COHAN'S SQUARE LAW FOR AN OPEN CYLINDRICAL PORE

An open cylindrical pore fills at one vapour pressure and empties at a lower one. For a common core radius, the two relative pressures obey x_des = x_ads². This guide derives that law from the free energy of the liquid in the pore. At each "Predict" line, cover what follows and commit to an answer first.

PREMISES AND CONVENTIONS

1. The pore is a rigid, straight cylinder, open to vapour at both ends, with sharp rims. Gravity is left out.

2. The wall holds an adsorbed film that does not evaporate in the pressure range considered. The space inside the film, called the core, has radius r. For pore radius r_p and film thickness t, r = r_p − t. The value of r is the same during filling and emptying.

3. Liquid added inside the film has the properties of bulk liquid. It merges with the film without an interface. A surface between liquid and vapour costs a free energy γ per unit area, independent of curvature.

4. The vapour is an ideal gas at temperature T and pressure p. The liquid is incompressible, with molar volume V. Both phases coexist across a flat surface at the saturation pressure p0. The relative pressure is x = p/p0, with 0 < x < 1.

5. Filling starts from the bare film by uniform thickening along the pore. Emptying starts at the open ends, and no bubble forms inside the liquid. The system does not cross free-energy barriers by thermal activation.

STEP 1. THE PRICE OF CONDENSING BELOW SATURATION

The vapour reservoir fixes T and the chemical potential μ. The quantity that decreases in a spontaneous change is therefore the grand potential Ω. A bulk phase contributes minus its pressure times its volume, and a surface contributes γ times its area.

Let p_liq be the pressure of bulk liquid at the reservoir's μ. Replacing a volume v of vapour by liquid changes the bulk part of Ω by (p − p_liq)v. Define

Π = p − p_liq.

Then condensation costs Πv, and evaporation gains Πv.

To connect Π with x, measure both chemical potentials from their common value μ0 at p0:

vapour: μ = μ0 + RT ln x
liquid: μ = μ0 + V(p_liq − p0)

Here R is the gas constant. Equating the two gives p_liq = p0 + (RT/V) ln x, and hence

Π = −(RT/V) ln x − p0(1 − x).

Introduce ε = p0V/(RT) and multiply by V/(RT):

ΠV/(RT) = −ln x − ε(1 − x).   (A)

The second term can be bounded. Since

−ln x − (1 − x) = ∫ from x to 1 of (1/u − 1) du > 0,

we have 1 − x < −ln x. The second term is thus smaller in magnitude than ε times the first. Now add a sixth premise: ε is much smaller than 1, and the second term is dropped. Then

Π = −(RT/V) ln x.   (B)

Raising the vapour pressure lowers Π. Filling is approached from large Π, and emptying from small Π.

STEP 2. FILLING FROM THE CYLINDRICAL SURFACE

Start with vapour in the core. Let the liquid layer thicken until the remaining vapour cylinder has radius s, with 0 ≤ s ≤ r.

Predict: which contribution opposes thickening, and which one favours it?

Per unit length, the new liquid occupies π(r² − s²), which costs Π times that volume. The surface shrinks from 2πr to 2πs, which releases free energy. The total change per unit length is

ΔΩ(s) = πΠ(r² − s²) − 2πγ(r − s).

Its derivative is

dΔΩ/ds = 2π(γ − Πs).

Thickening means that s decreases, so it lowers Ω where this derivative is positive.

At the film surface, s = r. If Π > γ/r, the derivative there is negative, and the first added layer raises Ω. The film state is then stable against thickening, while premise 2 prevents the film from evaporating.

Predict: once thickening begins at Π = γ/r, does it stop at some smaller radius?

It does not. For every s < r, Πs = γs/r < γ, so the derivative is positive. Each further layer lowers Ω, and the core closes. The filling condition is therefore

Π_ads = γ/r.   (C)

The barrier shows why filling waits for this condition. For Π > γ/r, ΔΩ has its maximum at s = γ/Π, with height

ΔΩ_max = π(Πr − γ)²/Π.

This height falls to zero at Π = γ/r. By premise 5, the pore does not fill before the barrier has vanished.

STEP 3. EMPTYING FROM THE OPEN ENDS

Now start with a full pore and lower the vapour pressure. At each mouth the liquid surface is a spherical cap attached to the rim of radius r. Let its depth into the pore be d, with 0 ≤ d ≤ r.

The sphere containing the cap has radius (r² + d²)/(2d). The cap's area A and the volume v of liquid removed behind the rim are

A = π(r² + d²)
v = πd(3r² + d²)/6.

Removing this liquid gains Πv, while the surface costs γA. The cap is in equilibrium when γ dA = Π dv. Using

dA/dd = 2πd and dv/dd = π(r² + d²)/2,

we obtain

Π = γ · 4d/(r² + d²).

Predict: how large can Π become before no cap at the rim can balance it?

Compare the right-hand side with 2γ/r:

2/r − 4d/(r² + d²) = 2(r − d)²/[r(r² + d²)].

This difference is zero at d = r and positive for smaller d. The largest Π that a cap can balance is therefore 2γ/r, reached when the cap is a hemisphere.

It remains to show that the surface then travels through the pore. Move a cap of fixed shape inward by dz. The liquid volume falls by πr² dz, and a film surface of area 2πr dz is exposed. The cap's own area is unchanged, so

dΩ/dz = 2πrγ − πr²Π = πr²(2γ/r − Π).

For Π < 2γ/r, inward motion raises Ω and the surface stays at the rim. For Π > 2γ/r, inward motion lowers Ω all along the pore. The emptying threshold is

Π_des = 2γ/r.   (D)

STEP 4. THE SQUARE LAW

Insert (C) and (D) into (B):

ln x_ads = −γV/(rRT)
ln x_des = −2γV/(rRT).

Predict: what relation remains when γ, V, r and T are eliminated?

The second logarithm is twice the first, so

ln x_des = 2 ln x_ads, and therefore x_des = x_ads².

Since 0 < x_ads < 1, the square is smaller than x_ads. Emptying takes place at the lower pressure. For x_des < x < x_ads, the pore retains the state in which it entered the interval: film-lined if the pressure rose from below, full if it fell from above.

The factor 2 is geometric. An advancing cylindrical surface removes area dA = dv/r when it encloses a liquid volume dv. A retreating hemisphere exposes area dA = 2dv/r when it releases a liquid volume dv.

STEP 5. TWO CHECKS ON THE PREMISES

First, let the core radii differ, with r_a at filling and r_d at emptying. The same two logarithms give

x_des = x_ads^(2r_a/r_d).

Predict: what happens to the exponent if the film is thinner at emptying?

A thinner film makes r_d larger than r_a, so the exponent falls below 2. The square law follows when r_a = r_d.

Second, retain the term dropped from (A). The two thresholds then obey

−ln x_ads − ε(1 − x_ads) = γV/(rRT)
−ln x_des − ε(1 − x_des) = 2γV/(rRT).

Subtract twice the first line from the second and rearrange:

ln(x_des/x_ads²) = ε(1 − 2x_ads + x_des).   (E)

As ε tends to zero at fixed γV/(rRT), the right-hand side vanishes and the square law returns.

NUMERICAL ILLUSTRATION: A MODEL OF CYCLOHEXANE IN A POROGEN-BURNT ORGANOSILICATE FILM

Represent one pore left by the burnt-out porogen as an open cylinder of radius r_p = 2.5 nm at T = 298 K. The liquid standing for cyclohexane has an assumed surface tension γ = 0.025 J/m², an assumed molar volume V = 110 cm³/mol and an assumed saturation pressure p0 = 13000 Pa. The wall film has an assumed thickness t = 0.5 nm. The results below belong to this model.

The core radius is r = r_p − t = 2.0 nm. The exponent in the filling law is

γV/(rRT) = 0.555.

Predict: estimate the filling pressure, then square it before reading on.

x_ads = exp(−0.555) = 0.574
x_des = x_ads² = 0.330

The hysteresis interval has width x_ads − x_des = 0.245.

The emptying pressure lies below the filling pressure at every core radius shown, and both rise as the core widens. The curves give x_ads and x_des = x_ads² against r, with T = 298 K, γ = 0.025 J/m² and V = 110 cm³/mol held fixed; the vertical line marks the model core at r = 2.0 nm. At each radius, the vertical gap between the curves is the hysteresis interval.

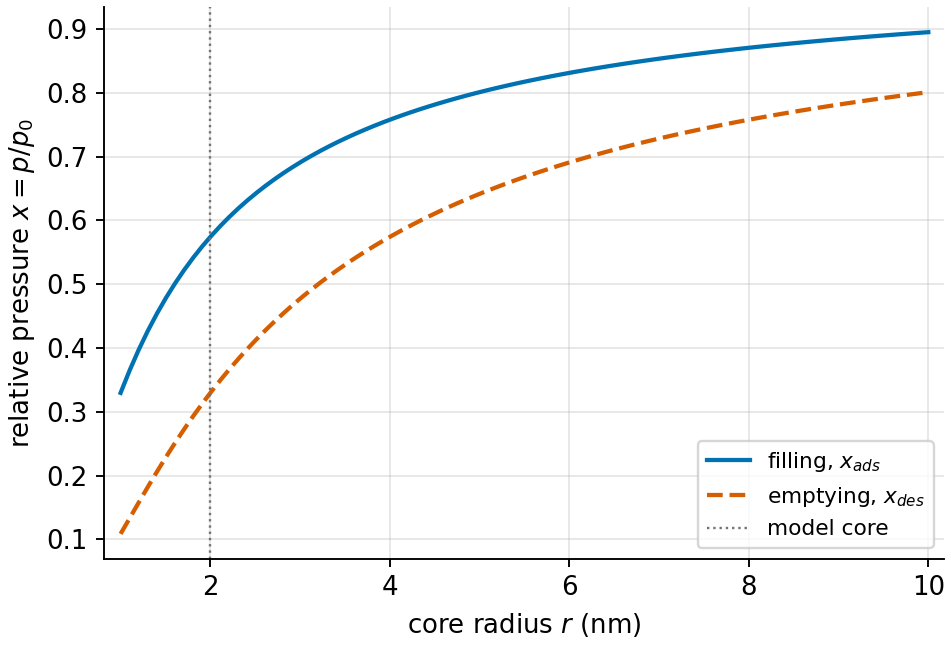

To check the dropped term, compute ε = p0V/(RT) = 5.8 × 10⁻⁴. Solving both threshold equations with this term retained gives an emptying pressure that exceeds the square of the filling pressure by the fraction 1.0 × 10⁻⁴, in agreement with (E).

Finally, suppose the emptying pressure is inserted by mistake into the cylindrical filling relation. The inferred core radius is

−γV/(RT ln x_des) = 1.0 nm,

which is half the core radius put into the model. The emptying branch requires the hemispherical relation, r = −2γV/(RT ln x_des), which returns r = 2.0 nm.